# Counting etch pits that overlap

**Lecturer:** The model first. A selective etch turns every threading dislocation into one circular pit. All pits have the same radius $r$ at the surface. Their centres are placed independently and with uniform probability. The mean number of centres per area is $n$, the true defect density. A pit is *isolated* if its disc shares no area with any other disc, and the mean number of isolated pits per area is $m$.

**Student:** What happens to a merged group? I could count it as one.

**Lecturer:** Our counting rule leaves every merged group out. That makes $m$ a property we can settle pit by pit.

## Problem 1. The empty neighbourhood

A pit sits at a given point of a square of area $A$. Opposite edges of the square are joined, so that no pit lies near an edge, and its side is at least $4r$. Another $N-1$ centres are placed independently and uniformly. Find the probability that the pit is isolated, and its limit for $N\to\infty$ at fixed $n=N/A$.

### Solution

**Student:** I'd ask that no other centre falls inside my pit. That forbids an area $\pi r^2$.

**Lecturer:** Put another centre at distance $3r/2$. Is it inside your pit?

**Student:** No, it's outside.

**Lecturer:** Now take the midpoint between the two centres. It is $3r/4$ from each of them, so it lies in both discs. The pits overlap although neither centre is inside the other pit.

**Student:** Then the condition is on the sum of the radii. Two equal discs share area when their centres are closer than $2r$.

**Lecturer:** Yes. The forbidden disc has radius $2r$ and area
$$a=\pi(2r)^2=4\pi r^2 .$$
One randomly placed centre misses it with probability $1-a/A$. The $N-1$ centres are independent, so the probabilities multiply:
$$P_N=\left(1-\frac{a}{A}\right)^{N-1}=\left(1-\frac{na}{N}\right)^{N-1}.$$
The logarithm is $(N-1)\ln(1-na/N)$, which tends to $-na$. Hence
$$P=e^{-na}=e^{-4\pi r^2 n}.$$

**Student:** My sample doesn't have joined edges.

**Lecturer:** The joined edges serve one purpose: every pit gets its whole forbidden disc. You can arrange the same on a real field of view. Count the pits whose centres lie in the field, but look for their neighbours up to a distance $2r$ beyond its border.

## Problem 2. From one pit to a density

Find the mean number $m$ of isolated pits per area. Then repeat the calculation for a square on which the number of centres is itself random, with a Poisson distribution of mean $nA$.

### Solution

**Student:** I want to multiply $n$ by $P$, but I don't trust it. Suppose there are just two pits. If mine is isolated, so is the other one. These events are not independent.

**Lecturer:** They aren't, and the mean doesn't need them to be. Give pit $j$ a variable $I_j$ that is 1 if the pit is isolated and 0 otherwise. The number of isolated pits is the sum of the $I_j$. The mean of a sum is the sum of the means, whether or not the terms are independent. Each mean is $P_N$, so the mean number is $NP_N$. Divide by $A$ and take the limit:
$$m=n\,e^{-4\pi r^2 n}.$$

**Student:** So the dependence would enter the scatter of the count, and not its mean.

**Lecturer:** That's where it enters: the variance of the sum contains the covariances of the $I_j$.

**Student:** You fixed $N$, though. Nobody hands me a square with a prescribed number of dislocations.

**Lecturer:** That is the second part. Write $\mu=nA$ and $b=a/A$. If there are $k$ centres, the mean number of isolated pits is $k(1-b)^{k-1}$. Average this over the Poisson distribution:
$$\sum_{k=1}^{\infty}e^{-\mu}\frac{\mu^k}{k!}\,k(1-b)^{k-1}
=\mu e^{-\mu}\sum_{k=1}^{\infty}\frac{[\mu(1-b)]^{k-1}}{(k-1)!}.$$
The last sum is the exponential series, with value $e^{\mu(1-b)}$. The result is $\mu e^{-\mu b}$.

**Student:** And $\mu b=na$, so dividing by $A$ gives $ne^{-na}$ again.

**Lecturer:** This time without a limit. With a Poisson number of centres the formula holds on the finite square.

## Problem 3. The ceiling of the count

At fixed pit radius, find the density $n^*$ at which $m$ is largest, and the largest value $m^*$. Explain the balance at the maximum. Then decide whether $m$ also has a maximum as a function of $r>0$ at fixed $n$.

### Solution

**Lecturer:** Use two pure numbers,
$$x=4\pi r^2 n,\qquad y=4\pi r^2 m,\qquad\text{so that}\qquad y=x e^{-x}.$$
Here $x$ is the mean number of centres in an area equal to the forbidden disc. Differentiate:
$$\frac{dm}{dn}=\frac{dy}{dx}=(1-x)e^{-x}.$$

**Student:** That is positive for $x<1$ and negative for $x>1$. So the maximum is at $x=1$:
$$n^*=\frac{1}{4\pi r^2},\qquad m^*=\frac{1}{4\pi e\,r^2}.$$
But it sounds wrong. I add defects and the count of defects goes down?

**Lecturer:** Add one more centre at random and keep two accounts. What do you gain?

**Student:** The new pit, if it is isolated. That has probability $e^{-x}$.

**Lecturer:** And what do you lose?

**Student:** The isolated pits that the new one touches. They have their centres within $2r$ of it.

**Lecturer:** Their mean number is the density $m$ times the area $a$, which is $am=y=xe^{-x}$. Gain minus loss is $(1-x)e^{-x}$, the derivative we had. At $x=1$ each new pit spoils, on average, as many isolated pits as it contributes.

**Student:** At the maximum $m^*/n^*=1/e$. So the best possible count still misses a fraction $1-1/e$ of the pits.

**Lecturer:** "Largest" count, not "best". The fraction missed is $1-e^{-x}$, and it is smaller at every lower $x$.

**Student:** Then what if I hold the sample fixed and etch longer? Does the count rise and fall too?

**Lecturer:** Differentiate with respect to $r$:
$$\frac{\partial m}{\partial r}=-8\pi r n\,m<0 .$$
At fixed $n$ the count starts from $n$ in the limit $r\to0$ and falls throughout. The maximum belongs to a comparison of samples with different $n$ and equal pit radius.

## Problem 4. One count, two densities

A count $m$ with $0<m<m^*$ is given, and $r$ is known. Show that exactly two densities $n_1<n_2$ give this count. Express both through their ratio $q=n_2/n_1$. Find how a small relative error of $m$ passes into $n$.

### Solution

**Student:** I'd object to the claim itself. I solve $x=ye^{x}$ by iteration. I start with $x=0$, put it in on the right, and repeat. The numbers settle on one answer.

**Lecturer:** Let's first count the solutions. The function $xe^{-x}$ rises continuously from 0 to $1/e$ as $x$ goes from 0 to 1. Beyond $x=1$ it falls continuously towards 0. A value $y$ between 0 and $1/e$ is therefore met once on each side of $x=1$. This gives $x_1<1<x_2$.

**Student:** And my iteration?

**Lecturer:** It starts below $x_1$. If a value lies below $x_1$, the next one is $ye^{x}<ye^{x_1}=x_1$, so it stays below. The first step goes up from 0 to $y$, and since $ye^x$ increases with $x$, every later step goes up as well. A rising sequence with an upper bound converges. Its limit solves the equation and doesn't exceed $x_1$, so it is $x_1$. Started from 0, your iteration gives the lower density, whichever of the two the sample has.

**Student:** All right. How do I get both?

**Lecturer:** Set the two expressions for $y$ equal, $x_1e^{-x_1}=x_2e^{-x_2}$, and take logarithms:
$$\ln\frac{x_2}{x_1}=x_2-x_1 .$$
With $x_2=qx_1$ this reads $\ln q=(q-1)x_1$. Therefore
$$n_1=\frac{1}{4\pi r^2}\,\frac{\ln q}{q-1},\qquad n_2=\frac{1}{4\pi r^2}\,\frac{q\ln q}{q-1}.$$

**Student:** Let me try $q=2$. Then $x_1=\ln2$ and $x_2=2\ln2$. The first gives $y=\ln2\cdot\frac12$. The second gives $y=2\ln2\cdot\frac14$. They agree: a sample and another with twice its defects show the same count.

**Lecturer:** Now the error. From $\ln m=\ln n-4\pi r^2n$ we get, to first order,
$$\frac{\delta m}{m}=(1-x)\frac{\delta n}{n},\qquad \frac{\delta n}{n}=\frac{1}{1-x}\,\frac{\delta m}{m}\quad(x\neq1).$$

**Student:** So near $x=1$ a small counting error becomes a large density error. And for $x>1$ the sign is reversed.

**Lecturer:** On the upper branch a count that is too high gives a density that is too low.

## Problem 5. Letting the bare surface decide

In the same area a second quantity is measured: the fraction $f$ of the surface that no pit covers. Find its mean in the model. Show that it selects one of the two densities, and find $n$ from $m$ and $f$ without using $r$.

### Solution

**Student:** This was my next objection. At the upper density the surface must look crowded. I'd notice.

**Lecturer:** Then turn what you notice into a number. Take any test point. When is it bare?

**Student:** When no centre lies within... $2r$ again?

**Lecturer:** A point has no radius of its own. It is covered when a centre lies closer than $r$.

**Student:** So the area that must be empty is $\pi r^2$. With $N$ centres the probability is $(1-\pi r^2/A)^N$, and the limit is
$$f=e^{-\pi r^2 n}.$$

**Lecturer:** Every test point has this probability, so it is also the mean bare fraction. It falls steadily with $n$, and one value of $f$ belongs to one density. At $n^*$ the exponent is $-1/4$. A bare fraction above $e^{-1/4}$ therefore means the lower density, and one below $e^{-1/4}$ means the upper.

**Student:** And without the radius?

**Lecturer:** Compare the exponents. The forbidden disc has four times the area of a pit, so the isolated fraction is $e^{-4\pi r^2n}=f^4$. Then $m=nf^4$, or
$$n=\frac{m}{f^4}.$$

**Student:** A fourth power worries me. What does an error in $f$ do?

**Lecturer:** Take logarithms and differentiate:
$$\frac{\delta n}{n}=\frac{\delta m}{m}-4\,\frac{\delta f}{f}.$$
An error in $f$ counts four times. In exchange, the factor $1/(1-x)$ is gone, and the formula works at the maximum too.

## Problem 6. Letting a second etch decide

The bare fraction is not available. Instead, isolated pits are counted at two stages of the etch, with known radii $r_a<r_b$ and counts $m_a$ and $m_b$. The etch reveals the same dislocations at both stages. Find $n$.

### Solution

**Student:** Each count gives me two candidates. Now I have four numbers to sort.

**Lecturer:** Divide before you solve. The factor $n$ in front cancels:
$$\frac{m_a}{m_b}=e^{4\pi n(r_b^2-r_a^2)},\qquad
n=\frac{\ln(m_a/m_b)}{4\pi\,(r_b^2-r_a^2)} .$$
The logarithm of the ratio is proportional to $n$, so there is one solution.

**Student:** I have two readings and one unknown. Isn't something left over?

**Lecturer:** One equation. Put the $n$ you found into $m_a=n\,e^{-4\pi r_a^2n}$. If the two sides disagree beyond the scatter of the counts, a premise or a reading is wrong.

**Student:** Suppose I'm a careless counter and recognise a fixed fraction $g$ of the isolated pits, the same at both stages.

**Lecturer:** Then both counts carry the factor $g$, and it cancels in the ratio. The density is unaffected. The left-over equation now yields $g=m_a/(n\,e^{-4\pi r_a^2n})$, and it can no longer serve as a check of the model.

## Problem 7. A SiGe virtual substrate

A SiGe virtual substrate has 10⁵ threading dislocations per cm². Apply the model of randomly placed, equal, circular pits. Each pit starts from a point, and its radius grows as $r=vt$ with an assumed lateral rate $v$ of 10 nm/s. Isolated pits are counted after 200 s.

1. Find the mean count and the fraction of pits missed.
2. Find the ceiling of the count, and the second density that gives the same count.
3. Show how the bare fraction, or a second count after 300 s, separates the two.
4. Find the longest etch for which at most 2 % of the pits are missed.

### Solution

**Student:** The radius is $vt$, which is 2 μm. Then $x_1=4\pi r^2n$ is 0.0503, and the count $m=ne^{-x_1}$ is 9.51 × 10⁴ cm$^{-2}$. The fraction missed is $1-e^{-x_1}$, or 4.90 %.

**Lecturer:** And the ceiling at this radius?

**Student:** The maximum lies at $n^*=1/(4\pi r^2)$, which is 1.99 × 10⁶ cm$^{-2}$. The largest mean count is $m^*=n^*/e$, or 7.32 × 10⁵ cm$^{-2}$. The substrate lies below $n^*$, so it is on the lower branch. I'm done, surely?

**Lecturer:** You know the branch because the problem told you the density. Someone who has just the count must also solve $xe^{-x}=y$ for $x>1$, with $y=4\pi r^2m$. The numerical root is $x_2=$ 4.56. It corresponds to a density $n_2=x_2/(4\pi r^2)$ of 9.07 × 10⁶ cm$^{-2}$.

**Student:** That is 90.7 times the true density, from the same count!

**Lecturer:** Check it with the ratio formula. Put this $q$ into $\ln q/(q-1)$, and you get $x_1$ back. Now let the two candidates predict what else you would measure. The bare fraction is $e^{-\pi r^2n}$, and the second count uses the radius 3 μm.

| Prediction | Lower density | Upper density |
|---|---|---|
| $n$ in cm$^{-2}$ | 10⁵ | 9.07 × 10⁶ |
| Count after 200 s, in cm$^{-2}$ | 9.51 × 10⁴ | 9.51 × 10⁴ |
| Bare fraction after 200 s, in % | 98.8 | 32.0 |
| Count after 300 s, in cm$^{-2}$ | 8.93 × 10⁴ | 319 |

**Student:** The counts after the first etch are equal, as they must be. The dividing line for the bare fraction is $e^{-1/4}$, or 77.9 %. The two candidates fall on opposite sides of it.

**Lecturer:** The second count separates them as well. For the lower density it keeps 93.9 % of the first count, for the upper one 0.336 %. Either measurement identifies the substrate.

Compare the mean counts after 200 s and 300 s, plotted against the true density $n$ with the pit radius fixed at 2 μm for the first and 3 μm for the second. The horizontal line marks our first count and meets the first curve at both candidate densities. At the lower one the second curve runs just below the first, while at the upper one it has dropped far beneath it.

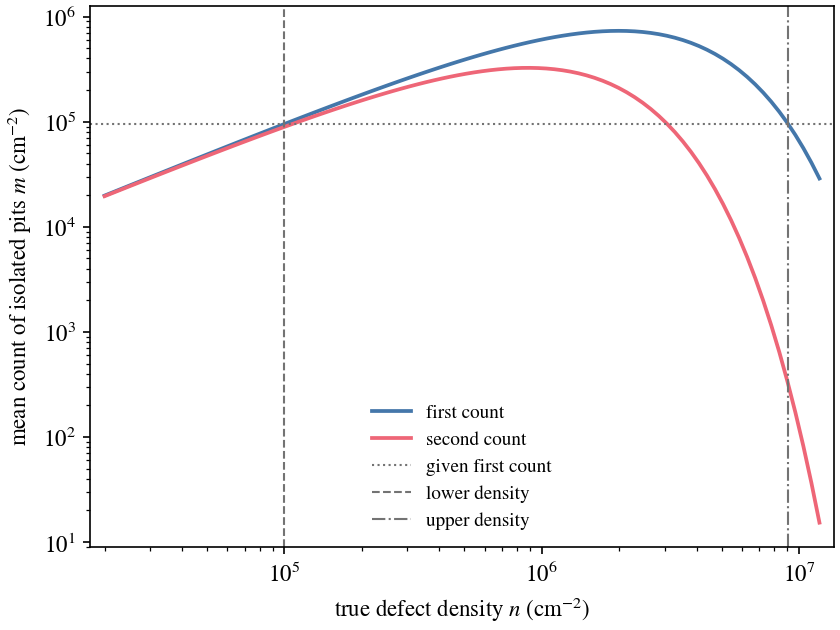

**Student:** For the last part I require $1-e^{-4\pi v^2t^2n}\le\varepsilon$, where $\varepsilon$ is the permitted loss. Solving for the time gives
$$t\le\frac{1}{v}\sqrt{\frac{-\ln(1-\varepsilon)}{4\pi n}} .$$
That is 127 s, with a pit radius of 1.27 μm. But this is circular. I need $n$ to choose the etch that measures $n$.

**Lecturer:** You need an upper bound on $n$. The loss rises with $n$ at fixed radius, so a time chosen for the bound keeps the loss within $\varepsilon$ for every smaller density.

**Student:** And if I have no bound?

**Lecturer:** Then the count alone leaves two densities open, and you add the bare fraction or the second etch. For this substrate the first route gives $m/f^4$, which is 1.00 × 10⁵ cm$^{-2}$. The second gives $\ln(m_a/m_b)/[4\pi(r_b^2-r_a^2)]$, which is 1.00 × 10⁵ cm$^{-2}$. Both return the density with which the model began.